Dear Clara,

One cavity mode and one free mirror suffice to derive the imprecision–back-action product and the standard quantum limit in closed form. I work this out for a mirror of 40 kg at 100 Hz and then set it beside the statement for a general mechanical response.

**Model and conventions**

A mirror of mass $m$ and displacement $x$ shifts the frequency of a cavity mode $a$, with $G=-\partial\omega_c/\partial x$. The interaction is $-\hbar G x\,a^\dagger a$, so the light pushes with the force $\hbar G a^\dagger a$. The other mirror is fixed. The premises are:

- The laser is coherent and resonant with the cavity at the mean mirror position, and a constant counterforce cancels the mean light force.
- The energy decay rate $\kappa$ is entirely due to the port through which we drive and read out. Losses after the cavity are collected in a detection efficiency $\eta$.
- Fluctuations are kept to first order, $a=\sqrt{n_{\rm cav}}+d$, with quadratures $X=(d+d^\dagger)/\sqrt2$ and $Y=(d-d^\dagger)/(i\sqrt2)$.

Fourier transforms use $e^{i\omega t}$, with $\omega>0$. Spectra are symmetrised and two-sided,
$$S_{AA}(\omega)=\int dt\,e^{i\omega t}\,\tfrac12\langle A(t)A(0)+A(0)A(t)\rangle ,$$
so the vacuum inputs have $S_{XX}=S_{YY}=1/2$ and zero symmetrised cross-spectrum.

**Three linear equations**

With these conventions the model reads
$$(\kappa/2-i\omega)X=\sqrt\kappa\,X_{\rm in},$$
$$(\kappa/2-i\omega)Y=\sqrt\kappa\,Y_{\rm in}+\sqrt{2n_{\rm cav}}\,G\,x,$$
$$-m\omega^2x=\sqrt{2n_{\rm cav}}\,\hbar G\,X .$$

The first equation does not contain $x$. The light therefore exerts no position-dependent force, and the mirror keeps its free response $\chi=-1/(m\omega^2)$.

The force on the right of the third equation has the spectrum
$$S_{FF}=\frac{4\hbar^2G^2n_{\rm cav}}{\kappa\,(1+4\omega^2/\kappa^2)} .$$

For the readout, use $Y_{\rm out}=\sqrt\kappa\,Y-Y_{\rm in}$:
$$Y_{\rm out}=\frac{\kappa/2+i\omega}{\kappa/2-i\omega}\,Y_{\rm in}+\frac{\sqrt{2\kappa n_{\rm cav}}\,G}{\kappa/2-i\omega}\,x .$$

The factor before $Y_{\rm in}$ has modulus one. The detector sees $\sqrt\eta\,Y_{\rm out}+\sqrt{1-\eta}\,Y_v$, where $Y_v$ is independent vacuum noise, so the noise apart from $x$ is again $1/2$. Dividing by the squared modulus of the gain for $x$ gives
$$S_{\rm imp}=\frac{\kappa\,(1+4\omega^2/\kappa^2)}{16\,\eta\,G^2n_{\rm cav}} .$$

Photon number, coupling and linewidth cancel in the product:
$$S_{\rm imp}S_{FF}=\frac{\hbar^2}{4\eta} .$$

**Closed solution for the free mirror**

Eliminating $x$ leaves a two-by-two problem:
$$\begin{pmatrix}X_{\rm out}\\Y_{\rm out}\end{pmatrix}=\frac{\kappa/2+i\omega}{\kappa/2-i\omega}\begin{pmatrix}1&0\\-\mathcal K&1\end{pmatrix}\begin{pmatrix}X_{\rm in}\\Y_{\rm in}\end{pmatrix},$$
$$\mathcal K=\frac{8\hbar G^2n_{\rm cav}}{m\omega^2\kappa\,(1+4\omega^2/\kappa^2)} .$$

The entry $-\mathcal K$ is back-action: amplitude noise moves the mirror, and the motion appears in the phase quadrature. Since $X_{\rm in}$, $Y_{\rm in}$ and $Y_v$ are uncorrelated, their contributions add. Referred to displacement, the added noise is
$$S_{\rm add}=S_{\rm imp}+|\chi|^2S_{FF}=\frac{\hbar}{2m\omega^2}\left(\frac1{\eta\mathcal K}+\mathcal K\right).$$

Its derivative with respect to $\mathcal K$ vanishes at $\mathcal K=1/\sqrt\eta$, where the two terms are equal and
$$S_{\rm add}^{\min}=\frac{\hbar}{\sqrt\eta\,m\omega^2} .$$

**Numbers**

For $\eta=1$ the minimum at 100 Hz is $\sqrt{S_{\rm add}}=$ 2.58 × 10⁻²¹ m/√Hz. For one-sided densities, multiply $S$ by 2, which gives 3.65 × 10⁻²¹ m/√Hz.

This limit needs no optical data, but the power that reaches it does. I take an assumed cavity length $\ell=$ 4000 m, an assumed wavelength of 1000 nm and an assumed linewidth $\kappa/2\pi=$ 200 Hz. With $G=\omega_c/\ell$ and circulating power $P=n_{\rm cav}\hbar\omega_c\,c/(2\ell)$, the model gives, for $\eta=1$:

| $\mathcal K$ | $n_{\rm cav}$ | $P$ (W) | imprecision (m/√Hz) | back-action (m/√Hz) | total (m/√Hz) |
|---|---|---|---|---|---|
| 1/4 | 5.30 × 10¹⁹ | 3.95 × 10⁵ | 3.65 × 10⁻²¹ | 9.14 × 10⁻²² | 3.77 × 10⁻²¹ |
| 1 | 2.12 × 10²⁰ | 1.58 × 10⁶ | 1.83 × 10⁻²¹ | 1.83 × 10⁻²¹ | 2.58 × 10⁻²¹ |
| 4 | 8.49 × 10²⁰ | 6.32 × 10⁶ | 9.14 × 10⁻²² | 3.65 × 10⁻²¹ | 3.77 × 10⁻²¹ |

The entries are square roots of spectra, so each total is a root of a sum of squares. Four times the optimal power and a quarter of it give the same total, with imprecision and back-action exchanged.

Imprecision falls with circulating power while back-action rises, as plotted here together with their total for the same cavity, $m=$ 40 kg, $\eta=1$ and a fixed frequency of 100 Hz. The total touches the standard quantum limit, the horizontal line, only at the power where the two contributions cross.

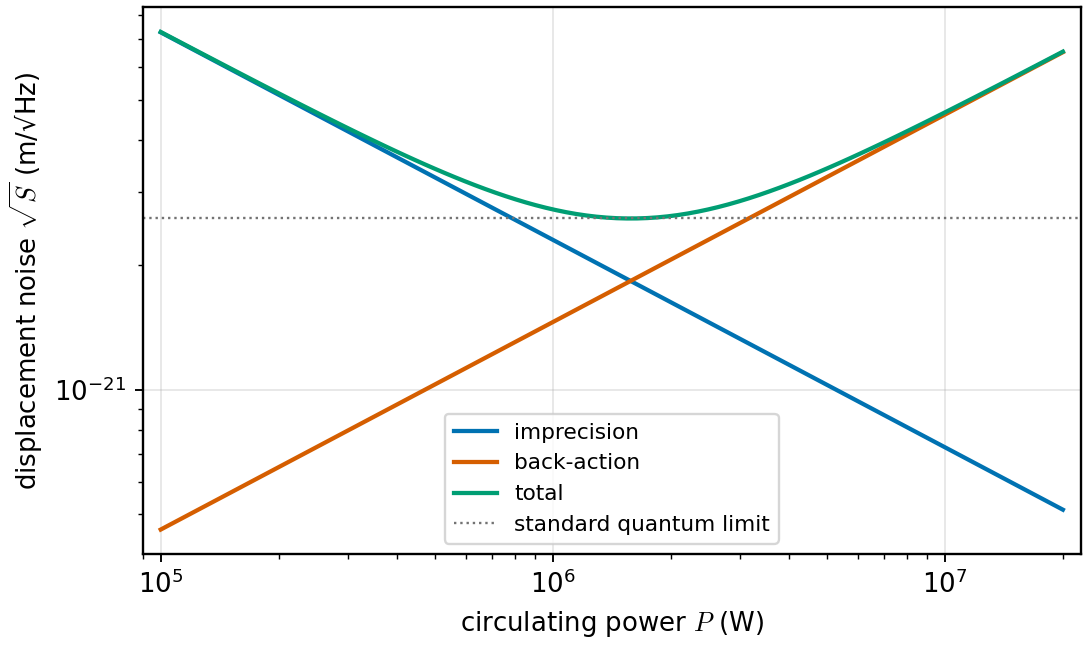

With an assumed efficiency $\eta=$ 0.8, the best total becomes 2.73 × 10⁻²¹ m/√Hz, at a circulating power of 1.77 × 10⁶ W.

If both mirrors are free, each of mass $m$, and the interaction depends on the difference of their displacements, they feel opposite forces. The response of that difference is $-2/(m\omega^2)$, so the minimum of $S_{\rm add}$ doubles.

**Comparison with the general statement**

Let the mirror have any linear response $\chi(\omega)$. The optical equations stay as they are, and completing the square gives
$$S_{\rm add}=\left(\sqrt{S_{\rm imp}}-|\chi|\sqrt{S_{FF}}\right)^2+\frac{\hbar|\chi|}{\sqrt\eta}\;\ge\;\frac{\hbar|\chi(\omega)|}{\sqrt\eta} .$$

The free mirror is the case $|\chi|=1/(m\omega^2)$, and it reaches the bound at $\mathcal K=1/\sqrt\eta$.

Now hang the mirror as a damped pendulum,
$$\chi(\omega)=\frac1{m(\Omega^2-\omega^2-i\Gamma\omega)},$$
with assumed values $\Omega/2\pi=$ 1 Hz and $\Gamma/2\pi=$ 0.001 Hz. At 100 Hz the general bound then exceeds the free-mass value of $S_{\rm add}^{\min}$ by a fraction 1.00 × 10⁻⁴.

At the pendulum resonance the bound can be counted in quanta. By the fluctuation–dissipation theorem, an oscillator in equilibrium has $S_{xx}=(2\bar n+1)\,\hbar\,{\rm Im}\,\chi$, where $\bar n$ is the Bose occupation at $\omega$. At $\omega=\Omega$ the response is imaginary, with ${\rm Im}\,\chi=|\chi|=1/(m\Omega\Gamma)$. One quantum more in $\bar n$ adds $2\hbar|\chi|$, so the minimum added noise $\hbar|\chi|$ for $\eta=1$ is half a quantum.

The optimum also fixes the cooperativity $C=4g^2/(\kappa\Gamma)$, where $g=G\sqrt{n_{\rm cav}}\sqrt{\hbar/(2m\Omega)}$. Setting $S_{\rm imp}=|\chi|^2S_{FF}$ at $\omega=\Omega$ with $\eta=1$ yields
$$C=\tfrac14\left(1+\frac{4\Omega^2}{\kappa^2}\right),$$
which tends to $1/4$ for $\kappa\gg\Omega$. The assumed pendulum and cavity give $C=$ 0.250025.

For the undamped free mirror ${\rm Im}\,\chi=0$ at $\omega>0$, so this count of quanta has no unit there. The bound $\hbar|\chi|$ remains, and at 100 Hz its square root is the 2.58 × 10⁻²¹ m/√Hz found above.

Henrik